A round metal contact of radius $a$ feeds a current $I$ into a thick, uniform semiconductor, which obeys Ohm's law. The current leaves at a remote electrode, where the potential is zero. Let the interface have no resistance, so that the semiconductor directly beneath the metal is all at one voltage $V$. Does the current then enter evenly over the contact? The exact solution for this ideal case is drawn below, in a half-section from the axis outwards.

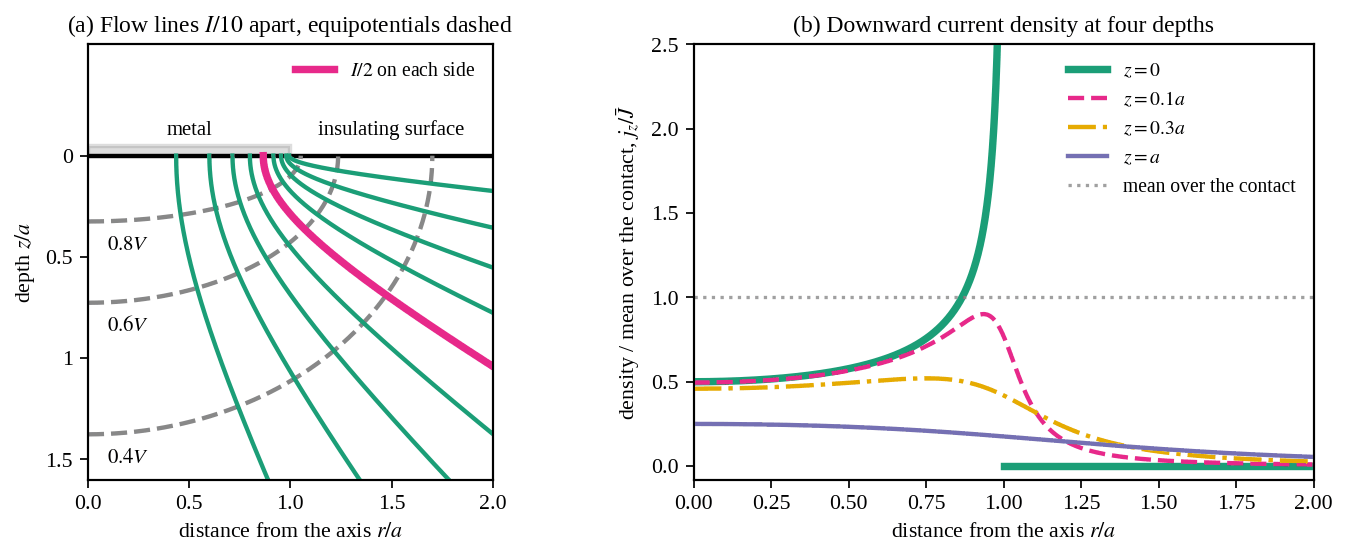

Begin with the dashed equipotentials in panel (a). Below the centre of the contact, you must go down about $0.3a$ before the potential has fallen to $0.8V$. Now start at the rim and move outwards along the surface: the same dashed line is met almost at once. The same voltage is lost over a much shorter distance, so the field near the rim is stronger, and by Ohm's law so is the current density.

The flow lines turn this into a count. Rotated about the axis, each line becomes a surface that no current crosses, and neighbouring surfaces enclose $I/10$. The magenta one divides the current in half. Read the radius at which it leaves the metal and square it: the inner half of the current has about three quarters of the contact area to itself. The outer half must pass through the remaining quarter. This unequal sharing is called **current crowding**.

Panel (b) shows the density point by point, in units of its mean over the contact, $\bar J = I/(\pi a^2)$. Follow the thick teal curve, which belongs to the surface, to its crossing with the dotted line. It lies at the radius you have just read, so the quarter of the area that carries half the current is also the part where the density exceeds its mean. Towards the rim the ideal density grows without limit, although the total current stays finite. Any resistance of the interface would remove this divergence and make the sharing more even.

The other curves show how far down the crowding reaches. At a depth of only $0.1a$ a peak remains near the rim, but it no longer reaches the dotted line. At depth $a$ the largest density is on the axis.

Panel (a) shows where the current has gone. At depth $a$ the magenta line has moved out to $r \approx 1.9a$. The circle that holds the inner half of the current has therefore grown in area by a factor of about

$$\frac{1.9^2}{0.75} \approx 5,$$

and the mean downward density within it has fallen by the same factor. Crowding is thus a property of the entrance: the current that enters most densely, at the rim, also has free space beside it into which it can spread.